\section*{Mean time between synchroniser failures: limits and scaling}

A synchroniser samples asynchronous data with a latch clocked at frequency $f_c$ and reads the latch after a settling time $t_r$. It fails when the latch is still undecided at that reading. We write $M$ for the mean time between failures (MTBF). Answer each question marked \textbf{Predict} before reading on.

\subsection*{The model latch}

Take two identical, noise-free, cross-coupled inverters on a supply $V_{DD}$, each loaded by a constant capacitance $C$. Every transistor carries the subthreshold current $I_0\exp[(V_G-V_T)/(nU)]$, independent of its drain voltage. Here $V_G$ and $V_T$ are the magnitudes of the gate--source and threshold voltages, $n$ is the slope factor, and $U=k_BT/q_e$ is the thermal voltage.

Put the two nodes at $V_{DD}/2\pm v/2$, and call the latch decided once $|v|$ reaches a level $V_L$. We require $V_L<V_{DD}$ and $(V_{DD}+V_L)/2<V_T$, so that an undecided latch stays between the rails and below threshold.

At $v=0$ each transistor carries $I_m=I_0\exp[(V_{DD}/2-V_T)/(nU)]$. With $V_s=2nU$, the node at $V_{DD}/2+v/2$ receives $I_me^{v/V_s}$ and loses $I_me^{-v/V_s}$, while the other node does the opposite. Hence
\begin{equation}
\frac{dv}{dt}=\frac{V_s}{\tau}\sinh\frac{v}{V_s},\qquad \tau=\frac{CV_s}{4I_m}.
\label{eq:motion}
\end{equation}
A small imbalance grows as $e^{t/\tau}$, so $\tau$ is the resolution constant. Separating variables gives
\begin{equation}
\tanh\frac{v(t)}{2V_s}=e^{t/\tau}\tanh\frac{v(0)}{2V_s}.
\label{eq:solution}
\end{equation}
Assume that a data transition at a time offset $\Delta$ from the instant of perfect balance leaves $|v(0)|=S|\Delta|$, with a constant slope $S$.

\textbf{Predict.} How does the range of failing offsets shrink when a long $t_r$ is extended by one $\tau$?

Define $x=t_r/\tau$, $\ell=V_L/V_s$ and $a=\tanh(\ell/2)$. Setting $|v(t_r)|=V_L$ in \eqref{eq:solution} and counting both signs of $\Delta$, we find a failing interval of width
\begin{equation}
\delta=\frac{T_w}{a}\,\mathrm{artanh}\,(ae^{-x}),\qquad T_w=\frac{4V_sa}{S}.
\label{eq:window}
\end{equation}
For large $x$ this tends to $T_we^{-x}$, so each further $\tau$ divides it by $e$. The prefactor $T_w$ is the window of the latch.

\subsection*{Dimensional analysis and counting}

The six quantities $M$, $t_r$, $\tau$, $T_w$, $1/f_c$ and $1/f_d$ are times, where $f_d$ is the mean rate of data transitions, rising and falling together. Buckingham's theorem leaves five independent ratios. With $b=f_dT_w$ and the voltage parameter $a$,
\begin{equation}
f_cM=\Phi\left(x,\;b,\;f_c\tau,\;T_w/\tau;\;a\right).
\end{equation}

\textbf{Predict.} Which arguments drop out if successive clock edges are independent trials?

Let the transitions form a Poisson process uncorrelated with the clock, and count an edge as failing if at least one transition falls in its interval $\delta$. Let the latch start afresh at each edge, and let the widest interval, $2V_L/S$ at $x=0$, be shorter than $1/f_c$. The edges then fail independently with probability $p=1-e^{-\lambda}$, where $\lambda=f_d\delta$. The number of cycles between failures is geometrically distributed with mean $1/p$, so
\begin{equation}
f_cM=\frac{1}{1-e^{-\lambda}},\qquad \lambda=\frac{b}{a}\,\mathrm{artanh}\,(ae^{-x}).
\label{eq:full}
\end{equation}
Both $f_c\tau$ and $T_w/\tau$ have dropped out. For $e^{-x}\ll1$ and $be^{-x}\ll1$ we have $p\simeq\lambda\simeq be^{-x}$, and $M$ reduces to
\begin{equation}
\boxed{M_0=\frac{\exp(t_r/\tau)}{T_wf_cf_d}}
\label{eq:mtbf}
\end{equation}

\subsection*{Sparse and dense data}

\textbf{Predict.} Equation \eqref{eq:mtbf} tends to zero as $f_d$ grows. Does $M$?

Expanding \eqref{eq:full} at both ends gives
\begin{equation}
f_cM=
\begin{cases}
1/\lambda+1/2+\lambda/12+O(\lambda^3), & \lambda\ll1,\\
1+e^{-\lambda}+O(e^{-2\lambda}), & \lambda\gg1.
\end{cases}
\label{eq:data}
\end{equation}
For sparse data the leading correction adds half a clock period to $M$. For dense data $M$ approaches one period, because an edge can fail at most once. The leading terms cross at $\lambda=1$, that is, at $f_d=1/\delta$.

\subsection*{Short and long settling}

\textbf{Predict.} Is the failing interval at $t_r=0$ equal to $T_w$?

At $x=0$, equation \eqref{eq:window} gives $\delta=2V_L/S$, which exceeds $T_w$ because $\tanh(\ell/2)<\ell/2$. Differentiating, and using $2a/(1-a^2)=\sinh\ell$, gives the short regime; the series of artanh gives the long one:
\begin{equation}
\delta=
\begin{cases}
(2V_L/S)\left[1-x\,(\sinh\ell)/\ell+O(x^2)\right], & x\to0,\\
T_we^{-x}\left[1+a^2e^{-2x}/3+O(e^{-4x})\right], & x\to\infty.
\end{cases}
\label{eq:settle}
\end{equation}
The short regime ends near $x_1=\ell/\sinh\ell<1$, where its correction equals its leading term. In the long regime the correction falls to a chosen fraction $\varepsilon$ at $x_\varepsilon=\frac12\ln[a^2/(3\varepsilon)]$. Inserting the long form into the sparse line of \eqref{eq:data} yields the corrections to the main result:
\begin{equation}
\frac{M}{M_0}=1+\frac{b}{2}e^{-x}+\left(\frac{b^2}{12}-\frac{a^2}{3}\right)e^{-2x}+O(e^{-4x}).
\label{eq:corr}
\end{equation}

\subsection*{Low and high decision levels}

\textbf{Predict.} Does doubling $V_L$ double the window?

Expanding the hyperbolic tangent in $T_w$ gives
\begin{equation}
T_w=
\begin{cases}
(2V_L/S)\left(1-\ell^2/12+\dots\right), & \ell\ll1,\\
(4V_s/S)\left(1-2e^{-\ell}+\dots\right), & \ell\gg1.
\end{cases}
\end{equation}
The leading terms cross at $V_L=2V_s$. Well below this level the window is proportional to $V_L$. Well above it the window saturates, because the growth in \eqref{eq:motion} becomes faster than exponential.

\subsection*{Slow and fast clocks}

Let the latch regenerate for one period less a fixed overhead $t_o$, so that $t_r=1/f_c-t_o$.

\textbf{Predict.} Does halving the clock frequency double $M_0$?

It multiplies $M_0$ by $2\exp[1/(f_c\tau)]$, with $f_c$ the original frequency. In differential form,
\begin{equation}
\frac{d\ln M_0}{d\ln f_c}=-1-\frac{1}{f_c\tau}.
\label{eq:clock}
\end{equation}
The first term counts the trials and the second measures the lost settling time; they are equal at $f_c\tau=1$. Since $t_r\ge0$ requires $f_c\le1/t_o$, the second is the larger at every admissible frequency if $t_o>\tau$. As $f_c$ approaches $1/t_o$, $x$ tends to zero, and \eqref{eq:full} with the short line of \eqref{eq:settle} replaces $M_0$.

To meet a target $M_0=M_*$, put $X=1/(f_c\tau)$ in \eqref{eq:mtbf}:
\begin{equation}
Xe^X=K,\qquad K=\frac{M_*T_wf_d}{\tau}\,e^{t_o/\tau}.
\end{equation}
The fastest permitted clock is therefore $f_*=1/[\tau W(K)]$, with $W$ the principal branch of the Lambert function. Iterating $X=\ln K-\ln X$ gives $W(K)\simeq\ln K-\ln\ln K$ for large $K$, so $f_*$ falls logarithmically with the target.

\subsection*{Small and large supply changes}

Change the supply by $u$, holding $t_r$, $S$, $V_L$, $C$ and the transistor parameters fixed.

\textbf{Predict.} Is $M_0$ exponential in $u$?

Because $I_m\propto e^{V_{DD}/V_s}$, the exponent changes from its starting value $x_0$ to $x_0e^{u/V_s}$, while $T_w$ stays the same. Thus
\begin{equation}
\ln\frac{M_0(u)}{M_0(0)}=x_0\left(e^{u/V_s}-1\right)
=\frac{x_0u}{V_s}\left(1+\frac{u}{2V_s}+\dots\right).
\label{eq:supply}
\end{equation}
The dependence is exponential for $|u|\ll V_s$ and shows its doubly exponential form beyond the crossover $|u|\sim V_s$. A tenfold gain takes $u=V_s\ln[1+(\ln10)/x_0]$. The target $M_*$ takes $u=V_s\ln(x_*/x_0)$, where $x_*=\ln(M_*T_wf_cf_d)$.

\subsection*{A near-threshold sensor node}

The node runs at $f_c=1$~MHz, $V_{DD}=0.4$~V and $T=300$~K. We assume the model parameters $n=1.4$, $V_T=0.45$~V, $I_0=1000$~nA, $C=2$~fF, $V_L=0.2$~V, $S=10$~mV/ns, $t_o=100$~ns and $f_d=100$~kHz, so the following results are the model's.

They give $V_s=72.4$~mV, $I_m=1.00$~nA, $\tau=36.2$~ns and $T_w=25.5$~ns. With $t_r=900$~ns the exponent is $x_0=24.9$, and
\begin{equation}
M_0=2.49 \times 10^{7}\ \mathrm{s}.
\end{equation}

\textbf{Predict.} On which side of each crossover does the node lie?

\begin{itemize}
\item The data are sparse: even at $t_r=0$, $\lambda=0.0040$.
\item The settling is long: $x_0$ exceeds both $x_1=0.350$ and $x_\varepsilon=1.63$ for $\varepsilon=0.01$. The first correction in \eqref{eq:corr} is $2.0 \times 10^{-14}$.
\item The decision level lies above the crossover $2V_s=145$~mV.
\item Since $t_o>\tau$, the settling term dominates \eqref{eq:clock}, whose value is $-28.6$.
\end{itemize}

Equations \eqref{eq:motion} and \eqref{eq:mtbf} give the dependence on the supply:
\begin{center}
\begin{tabular}{cccc}
$V_{DD}$ (V) & $\tau$ (ns) & $x$ & $M_0$ (s)\\
\hline
$0.35$ & $72.2$ & $12.5$ & $100$\\
$0.40$ & $36.2$ & $24.9$ & $2.5 \times 10^{7}$\\
$0.45$ & $18.1$ & $49.6$ & $1.4 \times 10^{18}$
\end{tabular}
\end{center}
By \eqref{eq:supply}, a rise of $6.4$~mV from the nominal supply multiplies $M_0$ by ten. The nominal node falls short of a target $M_*=1.0 \times 10^{9}$~s. It reaches that target if the clock is slowed to $886$~kHz at the nominal supply, or if the supply is raised by $10$~mV at the nominal clock.

Equation \eqref{eq:supply} makes $M_0$ doubly exponential in the supply change $u$; the plot shows this for the node around $V_{DD}=0.4$~V, with $f_c=1$~MHz, $t_r=900$~ns and the other parameters fixed. On the logarithmic axis the curve bends upward from the straight line of the simple exponential $M_0(0)\exp(x_0u/V_s)$, which underestimates $M_0$ for a change of either sign. The two are still close where the curve meets the target, at $u=10$~mV, but at $u=50$~mV they differ by a factor of $1900$.

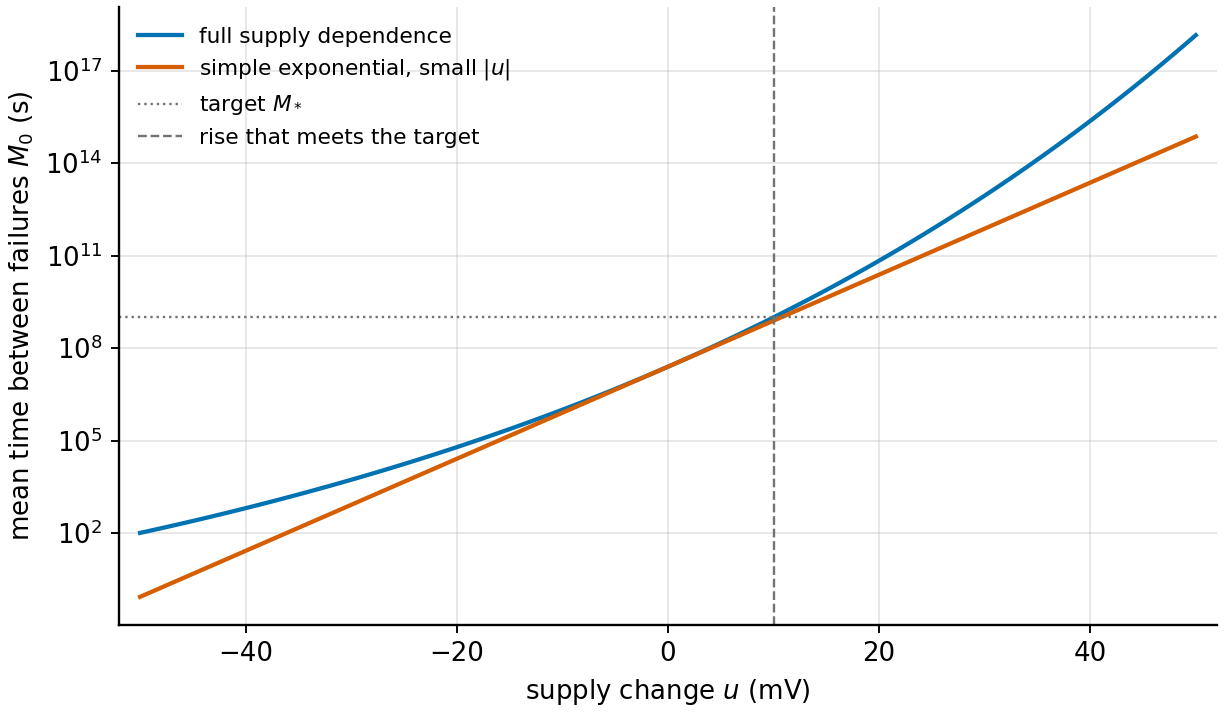

